# The transfer-length intercept with a modified sheet resistance under the contact

## 1. Premises and conventions

Two identical metal contacts lie on a conducting sheet. Each has length $L$ along the current and width $W$, and a gap of length $d$ separates their inner edges. The sheet models the two-dimensional electron gas of an AlGaN/GaN heterostructure, and the contacts model alloyed Ti/Al/Ni/Au pads. We seek the value of $d$ at which the line of resistance against gap length, extended to negative $d$, reaches zero.

The derivation rests on six premises.

- **P1. One-dimensional flow.** The sheet has the same width $W$ as the contacts, and the current is uniform across that width. At each position $x$ the sheet has a single potential $V(x)$ and carries a total current $i(x)$.
- **P2. Two sheet resistances.** The sheet obeys Ohm's law, with a uniform sheet resistance $R_{sh}$ in the gap and a uniform sheet resistance $R_{sk}$ beneath the metal. Their difference represents the effect of alloying in the model. The change is abrupt and adds no resistance of its own, so $V$ is continuous at the contact edge.
- **P3. Linear interface.** The current density passing from sheet to metal equals the local potential of the sheet minus that of the metal, divided by a uniform specific contact resistivity $\rho_c$.
- **P4. Equipotential metal.** Each pad has a single potential. The resistance $R$ is the voltage between the two pads divided by the current, with no contribution from leads.
- **P5. Steady current with no other path.** A constant current $I$ enters through one pad and leaves through the other. No current flows through the buffer, along the surface, or in the sheet beyond the outer edges of the two pads.
- **P6. One variable.** Contact pairs with different gaps $d$ share the same $L$, $W$, $R_{sh}$, $R_{sk}$ and $\rho_c$, all positive and independent of $I$.

A sheet resistance is measured in ohms (per square): a strip of length $\ell$ and width $W$ has the resistance $R_{sh}\ell/W$ in the gap. The resistivity $\rho_c$ has the dimension of resistance times area.

The gap occupies $-d<x<0$ and the right-hand contact occupies $0\le x\le L$. The current is counted positive towards increasing $x$, so it leaves the sheet through the right-hand pad. That pad defines the zero of potential. The ratio of the sheet resistances is

$$r=\frac{R_{sk}}{R_{sh}}.$$

## 2. The two local laws

Take a thin slice of the sheet between $x$ and $x+\Delta x$ beneath the right-hand pad. Current that enters the slice can continue along the sheet or cross into the metal.

> **Predict.** Write the resistance of each of these two paths. Which grows with $\Delta x$, and which falls? What signs do you expect for $dV/dx$ and $di/dx$?

By P2 the path along the sheet has the resistance $R_{sk}\Delta x/W$, which grows with $\Delta x$. The potential falls in the direction of the current, so to first order in $\Delta x$

$$V(x+\Delta x)-V(x)=-\,i(x)\,\frac{R_{sk}\,\Delta x}{W}.$$

Dividing by $\Delta x$ and letting it tend to zero gives

$$\frac{dV}{dx}=-\frac{R_{sk}}{W}\,i. \tag{1}$$

The path into the metal has the area $W\Delta x$. By P3 its resistance is $\rho_c/(W\Delta x)$, which falls as $\Delta x$ grows. The metal is at zero potential by P4, so this path carries the current $VW\Delta x/\rho_c$. No charge accumulates in the steady state (P5), and the sheet current therefore drops by the same amount:

$$\frac{di}{dx}=-\frac{W}{\rho_c}\,V. \tag{2}$$

Both derivatives are negative where $V$ and $i$ are positive.

## 3. The transfer length

> **Predict.** The square root of $\rho_c$ divided by a sheet resistance is a length. Will the length that governs Eqs. (1) and (2) contain $R_{sh}$, $R_{sk}$, or both?

Differentiate Eq. (2) and insert Eq. (1):

$$\frac{d^2i}{dx^2}=-\frac{W}{\rho_c}\frac{dV}{dx}=\frac{R_{sk}}{\rho_c}\,i.$$

The width has cancelled. The remaining coefficient is an inverse length squared, which defines the **transfer length** $L_T$:

$$\frac{d^2i}{dx^2}=\frac{i}{L_T^2},\qquad L_T=\sqrt{\frac{\rho_c}{R_{sk}}}. \tag{3}$$

The transfer length contains $R_{sk}$ and does not contain $R_{sh}$, because Eqs. (1) and (2) describe the region beneath the metal.

Two abbreviations shorten the next steps. The first is the reduced contact length $\lambda=L/L_T$. The second is a resistance $Z$, whose three forms are equal because $\rho_c=R_{sk}L_T^2$:

$$Z=\frac{R_{sk}L_T}{W}=\frac{\rho_c}{WL_T}=\frac{\sqrt{\rho_cR_{sk}}}{W}. \tag{4}$$

## 4. Current and potential beneath the metal

> **Predict.** Equation (3) needs two boundary conditions. At the far edge $x=L$, is it the current or the potential that vanishes?

It is the current: by P5 none flows in the sheet beyond the pad, so $i(L)=0$. At the near edge the whole current arrives from the gap, so $i(0)=I$.

The general solution of Eq. (3) can be written as

$$i(x)=A\sinh\frac{L-x}{L_T}+B\cosh\frac{L-x}{L_T}.$$

At $x=L$ the first term vanishes and the second equals $B$, so $B=0$. At $x=0$ the remaining condition reads $A\sinh\lambda=I$. Hence

$$i(x)=I\,\frac{\sinh[(L-x)/L_T]}{\sinh\lambda}. \tag{5}$$

Equation (2) gives the potential as $V=-(\rho_c/W)\,di/dx$. Differentiating Eq. (5) brings out a factor $-1/L_T$, and $\rho_c/(WL_T)$ is $Z$ by Eq. (4). Therefore

$$V(x)=IZ\,\frac{\cosh[(L-x)/L_T]}{\sinh\lambda}. \tag{6}$$

At the far edge the potential is $IZ/\sinh\lambda$, which is positive for any finite contact length.

> **Predict.** Let the pad become very long. How far from the near edge does the current travel, on average, before it enters the metal?

The fraction of the current that crosses between $x$ and $x+dx$ is $-(di/dx)\,dx/I$. Its mean position follows by integration by parts, in which the boundary term $x\,i(x)$ vanishes at both ends:

$$\bar x=-\frac1I\int_0^L x\,\frac{di}{dx}\,dx=\frac1I\int_0^L i\,dx=L_T\,\frac{\cosh\lambda-1}{\sinh\lambda}=L_T\tanh\frac{\lambda}{2}.$$

As $\lambda\to\infty$, the mean position tends to $L_T$. In the same limit, at fixed $x$, the growing exponentials dominate the hyperbolic functions in Eqs. (5) and (6), leaving

$$i(x)=I\,e^{-x/L_T},\qquad V(x)=IZ\,e^{-x/L_T}. \tag{7}$$

For a long contact, $L_T$ is thus both the decay length of the sheet current and the mean distance that the current travels beneath the metal.

## 5. The resistance of one contact

Define the contact resistance $R_c$ as the potential of the sheet at the near edge, relative to the metal, divided by the current.

> **Predict.** The interface has the area $WL$. Does $R_c$ fall to zero as $L$ grows without limit?

Setting $x=0$ in Eq. (6) gives

$$R_c=\frac{V(0)}{I}=Z\coth\lambda=\frac{R_{sk}L_T}{W}\coth\frac{L}{L_T}. \tag{8}$$

For a short contact, $\lambda\coth\lambda\to1$ as $\lambda\to0$. Then $R_c$ approaches $Z/\lambda=\rho_c/(WL)$, the resistivity divided by the area. For a long contact, $\coth\lambda\to1$ and $R_c$ levels off at $Z$. It does not fall to zero, because by Eq. (7) the added metal lies where the sheet current has already decayed.

The meaning of "long" follows from writing the hyperbolic cotangent in exponentials:

$$\frac{R_c-Z}{Z}=\coth\lambda-1=\frac{2}{e^{2\lambda}-1}. \tag{9}$$

This relative excess is below a chosen tolerance $\varepsilon$ when $\lambda>\tfrac12\ln(1+2/\varepsilon)$. For $\varepsilon$ = 0.01, the contact must be longer than 2.65 transfer lengths.

> **Predict.** The power dissipated in the contact should be $I^2R_c$. In a long contact, how is it shared between the sheet and the interface?

A slice dissipates $i^2R_{sk}\,dx/W$ in the sheet and $V^2W\,dx/\rho_c$ in the interface. Insert Eqs. (5) and (6), substitute $u=(L-x)/L_T$, and use Eq. (4):

$$P_{\text{sheet}}=\frac{I^2Z}{\sinh^2\lambda}\int_0^\lambda\sinh^2u\,du=I^2Z\,\frac{\sinh\lambda\cosh\lambda-\lambda}{2\sinh^2\lambda},$$

$$P_{\text{int}}=\frac{I^2Z}{\sinh^2\lambda}\int_0^\lambda\cosh^2u\,du=I^2Z\,\frac{\sinh\lambda\cosh\lambda+\lambda}{2\sinh^2\lambda}.$$

The sum is $I^2Z\coth\lambda$, in agreement with Eq. (8). As $\lambda\to\infty$, each part tends to $I^2Z/2$. Half of the resistance of a long contact therefore arises in the sheet beneath the metal.

## 6. The line and its zero

> **Predict.** Add up the voltage drops from the left pad to the right pad. Which sheet resistance sets the slope of $R$ against $d$, and which enters the value at $d=0$?

There are three drops. The one at the right-hand contact is $IR_c$.

In the gap no current leaves the sheet, so $i=I$ throughout. By P2 the drop across the gap is $IR_{sh}d/W$.

The left-hand contact is the mirror image of the right-hand one, with the current passing from metal to sheet. Equations (1) and (2) are linear, so reversing the current reverses every potential difference and leaves its magnitude unchanged. The left pad therefore lies $IR_c$ above the sheet at $x=-d$.

The potential is continuous at both inner edges (P2), so the three drops add. Dividing by $I$ gives

$$R(d)=2R_c+\frac{R_{sh}}{W}\,d=\frac{2R_{sk}L_T}{W}\coth\lambda+\frac{R_{sh}}{W}\,d. \tag{10}$$

By P6 neither coefficient depends on $d$. The points $(d,R)$ of a series of contact pairs thus lie on one straight line. Its slope $R_{sh}/W$ belongs to the gap, and its value $2R_c$ at $d=0$ belongs to the contacts.

> **Predict.** Solve $R(d_0)=0$. Does the sheet resistance cancel, leaving $d_0=-2L_T$ for long contacts?

Setting Eq. (10) to zero and multiplying by $W/R_{sh}$ gives

$$d_0=-\frac{2R_cW}{R_{sh}}=-2L_T\,\frac{R_{sk}}{R_{sh}}\coth\frac{L}{L_T}. \tag{11}$$

The width cancels. The sheet resistances do not, since $R_{sk}$ comes from the contacts and $R_{sh}$ from the slope. The negative value $d_0$ is a point on the extended line and corresponds to no physical gap.

**Result.** Under P1 to P6, in the limit of long contacts $L/L_T\to\infty$, the line of $R$ against $d$ has its zero at

$$\boxed{\,d_0=-2L_T\,\frac{R_{sk}}{R_{sh}},\qquad L_T=\sqrt{\frac{\rho_c}{R_{sk}}}\,} \tag{12}$$

At finite $L$, the magnitude of $d_0$ exceeds this limit by the relative amount in Eq. (9).

Write $L_x=|d_0|/2$ for half the magnitude of the intercept. For long contacts,

$$L_x=r\,L_T=\frac{\sqrt{\rho_cR_{sk}}}{R_{sh}}. \tag{13}$$

Half the intercept equals the transfer length if $R_{sk}=R_{sh}$. It is shorter than the transfer length if $R_{sk}<R_{sh}$, and longer if $R_{sk}>R_{sh}$.

## 7. Where the factor comes from

> **Predict.** Both $V$ and $i$ are continuous at the contact edge $x=0$. Is $dV/dx$ continuous there?

The same current $I$ flows on both sides of the edge, through different sheet resistances. Ohm's law gives

$$\left.\frac{dV}{dx}\right|_{0^-}=-\frac{IR_{sh}}{W},\qquad \left.\frac{dV}{dx}\right|_{0^+}=-\frac{IR_{sk}}{W}.$$

The slope changes by the factor $r$, so the potential has a kink unless $r=1$.

For a long contact the potential at the edge is $IZ$. Follow the tangent on the contact side from this value down to zero: it arrives at $x=ZW/R_{sk}=L_T$. Now extend the straight potential profile of the gap past the edge: it reaches zero at $x=ZW/R_{sh}=L_x$.

The two lengths thus express the same resistance $Z$ in two different sheets. The length $L_T$ of the sheet beneath the metal has the resistance $Z$, and so has the length $L_x$ of the sheet in the gap. Varying $d$ adds or removes sheet of the second kind, so the intercept expresses each contact as an equivalent length of that sheet.

## 8. What the line determines

Suppose that a long-contact line is read with the additional assumption $R_{sk}=R_{sh}$. Equation (13) then assigns the apparent transfer length $L_x$, and Eq. (3) assigns the apparent resistivity $\rho_{\text{app}}=R_{sh}L_x^2$.

> **Predict.** The apparent transfer length is off by the factor $r$. Is the apparent resistivity off by $r$ or by $r^2$?

Insert Eq. (13):

$$\rho_{\text{app}}=R_{sh}\,\frac{\rho_cR_{sk}}{R_{sh}^2}=r\,\rho_c. \tag{14}$$

The factor is $r$. Squaring the length contributes $r^2$, and using $R_{sh}$ in place of $R_{sk}$ contributes $1/r$. The contact resistance $R_c=R(0)/2$ is unaffected by the additional assumption, since Eq. (10) yields it without a value for $R_{sk}$.

> **Predict.** Could more gap lengths, or more precise resistances, reveal $r$ from the long-contact line?

They could not. With $\coth\lambda=1$, Eqs. (4) and (10) give

$$R(d)=\frac{2\sqrt{\rho_cR_{sk}}+R_{sh}\,d}{W}.$$

At known $W$, the line fixes $R_{sh}$ and the product $\rho_cR_{sk}$. For any positive number $k$, the replacement

$$R_{sk}\to kR_{sk},\qquad \rho_c\to\rho_c/k \tag{15}$$

leaves this product unchanged. By Eq. (3) it turns $L_T$ into $L_T/k$, and hence $\lambda$ into $k\lambda$. In the limit where the contacts are long both before and after the replacement ($\lambda\gg1$ and $k\lambda\gg1$), the whole line is unchanged. Long contacts with different transfer lengths can therefore give the same line. The choice $k=1/r$ produces a uniform sheet with the resistivity $r\rho_c$ and the transfer length $rL_T$, which are the apparent values found above.

## 9. A second reading that separates the unknowns

> **Predict.** Equation (8) used the potential at the near edge of a contact. Which other value of Eq. (6) would give an independent relation for a pad of known, finite length?

Take the potential at the far edge. Let the sheet continue beyond $x=L$ to a third pad, connected to a voltmeter that draws no current. No current flows in this extension, so P5 still holds and no potential drop occurs along it or across the interface of the third pad. The voltmeter reads $V(L)$ relative to the right-hand pad.

Define the **end resistance** as $R_E=V(L)/I$. From Eqs. (6) and (8),

$$R_E=\frac{Z}{\sinh\lambda},\qquad \frac{R_c}{R_E}=\cosh\lambda. \tag{16}$$

The ratio is free of $Z$. The hyperbolic cosine increases monotonically for $\lambda>0$, so the ratio fixes $\lambda$ uniquely. The definition of $\lambda$ then gives $L_T$, Eq. (8) gives $R_{sk}$, and Eq. (3) gives $\rho_c$:

$$L_T=\frac{L}{\operatorname{arcosh}(R_c/R_E)},\qquad R_{sk}=\frac{WR_c\tanh\lambda}{L_T},\qquad \rho_c=R_{sk}L_T^2. \tag{17}$$

These relations hold under P1 to P6 for any finite contact length.

## 10. Numerical illustration

Consider the model of alloyed Ti/Al/Ni/Au contacts on AlGaN/GaN with the given ratio $r$ = 0.3. Assume a gap sheet resistance $R_{sh}$ = 400 Ω per square and a specific contact resistivity $\rho_c$ = 5 × 10⁻⁶ Ω cm². Both are assumed parameters, so the results below belong to the model. The pads have the width $W$ = 100 µm and the length $L$ = 10 µm.

**The contact.** The sheet resistance beneath the metal is $R_{sk}=rR_{sh}$ = 120 Ω per square. Equation (3) gives $L_T$ = 2.04 µm, so $\lambda$ = 4.90. The relative excess in Eq. (9) is 1.11 × 10⁻⁴, below the tolerance of 0.01 chosen in Section 5, and the contacts count as long. Equation (8) gives $R_c$ = 2.450 Ω, or $R_cW$ = 0.245 Ω mm.

**The line.** Equation (10) gives these resistances for four gaps.

| Gap $d$ (µm) | Resistance $R$ (Ω) |
|---|---|
| 5 | 24.90 |
| 10 | 44.90 |
| 15 | 64.90 |
| 20 | 84.90 |

> **Predict.** Extend the line through these points to $R=0$. How does half the magnitude of the intercept compare with the transfer length of 2.04 µm?

The slope is 4 Ω/µm and the value at $d=0$ is 4.90 Ω. The zero lies at $d_0$ = −1.22 µm, and the long-contact result (12) gives −1.22 µm. Half the magnitude is $L_x$ = 0.612 µm, which is 0.300 times the transfer length.

The tangent construction of Section 7 shows where this ratio comes from. The plot follows $V(x)/I$ from the gap ($x<0$) into the right-hand contact for the parameters above: at the edge it has the value $R_c$ = 2.45 Ω, and its slope changes by the factor $r$ = 0.3. The extended straight profile of the gap reaches zero at $L_x$ = 0.612 µm, whereas the shallower tangent on the contact side reaches zero at $L_T$ = 2.04 µm.

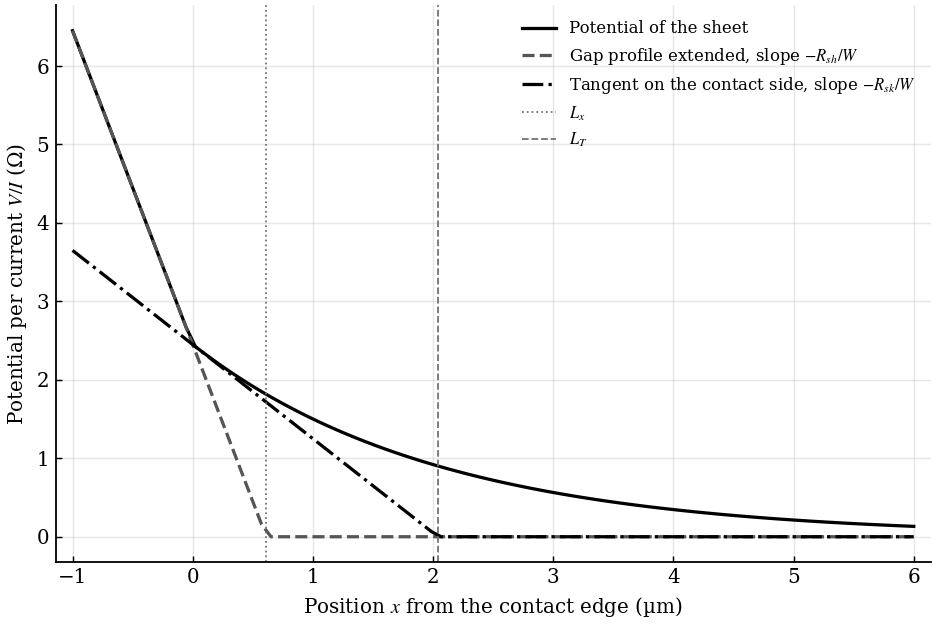

Reading the line as if the sheet were uniform gives $\rho_{\text{app}}$ = 1.50 × 10⁻⁶ Ω cm². This is smaller than the model's $\rho_c$ by the factor 3.33, in agreement with Eq. (14).

**The end resistance.** Equation (16) gives $R_E$ = 0.0365 Ω. The uniform sheet obtained from Eq. (15) with $k=1/r$ would shift each resistance in the table by 5.4 × 10⁻⁴ Ω in magnitude, but its end resistance would be 3.96 × 10⁻⁷ Ω. The end resistances of the two structures differ by the factor 9.2 × 10⁴, so the second reading distinguishes them.

> **Predict.** Using $R_c$ from the line, the end resistance and the pad dimensions, which values should Eq. (17) return?

It should return the parameters of the model. The ratio $R_c/R_E$ = 67.1 gives $\lambda$ = 4.90. Equation (17) then yields $R_{sk}$ = 120 Ω per square, $\rho_c$ = 5.00 × 10⁻⁶ Ω cm² and a transfer length of 2.04 µm, against a half intercept of 0.612 µm.